# The fitted initial oxide is not an initial oxide

**Model.** Represent dry O₂ on (100) Si at 800 °C by the growth rate

$$\frac{dx}{dt}=v(x)=v_0+g,\qquad v_0=\frac{B}{2x+A},\qquad g=Ce^{-x/L},$$

with oxide thickness $x$ and $x(0)=x_0$. Assumed parameters: $A$ = 400 nm, $B$ = 0.2 nm²/s, $C$ = 0.001 nm/s, $L$ = 7 nm, $x_0$ = 1 nm. All numbers below are the model's.

Fitting the thick-oxide asymptote to

$$x^2+Ax=B(t+\tau)\tag{1}$$

returns $\tau$ = 289.4 min. Wanted: the time to reach 12 nm.

## Wrong attempt

1. Write $B\tau=x_i^2+Ax_i$, so $x_i=\tfrac12\left(\sqrt{A^2+4B\tau}-A\right)$ = 8.50 nm.
2. Equation (1) gives $x=x_i$ at $t=0$, "so the wafer starts with an oxide of thickness $x_i$."
3. Integrate the full rate from there:

$$t_w(x)=\int_{x_i}^{x}\frac{dx'}{v(x')}\qquad\text{(wrong)}.$$

Wrong answer: 82.4 min.

## Symptom

The solution must reproduce the fit it was built on. Its own time shift is

$$\tau_w=\lim_{x\to\infty}\left[\frac{x^2+Ax}{B}-t_w(x)\right],$$

which evaluates to 415.3 min, although 289.4 min went in. It also starts at 8.50 nm on a wafer that carries 1 nm.

## Faulty line

Step 2 reads a large-$x$ asymptote as the true thickness at $t=0$. Step 1 merely defines $x_i$, the intercept of the extrapolated curve.

## Mended derivation

Let $v$ be continuous and positive for $x\ge x_0$. Define the time saved per unit thickness and the saving still to come:

$$D(x)=\frac1{v_0}-\frac1v,\qquad R(x)=\int_x^\infty D(x')\,dx'.$$

Require that $R(x_0)$ converge. Integrate $1/v=1/v_0-D$ from the true starting thickness:

$$t(x)=\int_{x_0}^x\frac{dx'}{v(x')}=\frac{x^2+Ax-x_0^2-Ax_0}{B}-R(x_0)+R(x).$$

Rearranged,

$$x^2+Ax=B\,[\,t+\tau-R(x)\,],\tag{2}$$

$$\boxed{\tau=\frac{x_0^2+Ax_0}{B}+\int_{x_0}^\infty\left[\frac{2x+A}{B}-\frac1{v(x)}\right]dx}$$

Convergence implies $R(x)\to0$ as $x\to\infty$, so (2) approaches (1).

For the exponential excess rate,

$$0<D=\frac{g}{v_0(v_0+g)}<\frac{C(2x+A)^2}{B^2}\,e^{-x/L}.$$

The bound is integrable, so the requirement is met and $R>0$. Combining the boxed result with step 1,

$$(x_i-x_0)(x_i+x_0+A)=BR(x_0)>0.$$

Thus $x_i>x_0$: the intercept includes the time saved by fast growth, expressed as a thickness.

The time to reach a thickness $x$ is plotted for the assumed parameters, with negative times marking extrapolation. The correct curve starts at $x_0$ = 1 nm and approaches the asymptote (1) from above, the gap being $R(x)$, while the asymptote itself crosses $t=0$ only at $x_i$ = 8.50 nm. The wrong curve starts from that intercept and runs parallel to the correct one, so it never rejoins the fit it was built on.

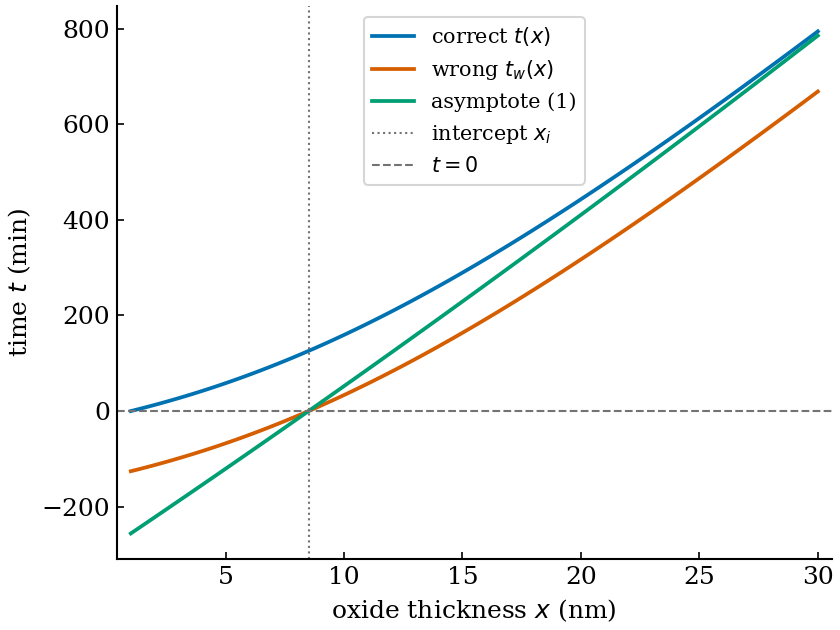

## Size of the error

Of $\tau$, the real initial oxide supplies 33.4 min and fast growth supplies 256.0 min. The attempt overstates the starting thickness by a factor of 8.5.

Setting $x=x_i$ in (2) gives $t(x_i)=R(x_i)$. Hence, for $x\ge x_i$,

$$t(x)-t_w(x)=\int_{x_0}^{x_i}\frac{dx'}{v(x')}=R(x_i)=\tau_w-\tau.$$

The saving beyond $x_i$ was counted twice: once inside $x_i$, again through $g$ in step 3. Each predicted time is short by the same 125.8 min.

| Target (nm) | Correct $t$ (min) | Wrong $t_w$ (min) | Shortfall (% of $t$) |
|---|---|---|---|
| 12 | 208.2 | 82.4 | 60 |
| 30 | 794.5 | 668.6 | 16 |
| 100 | 3877.2 | 3751.4 | 3.2 |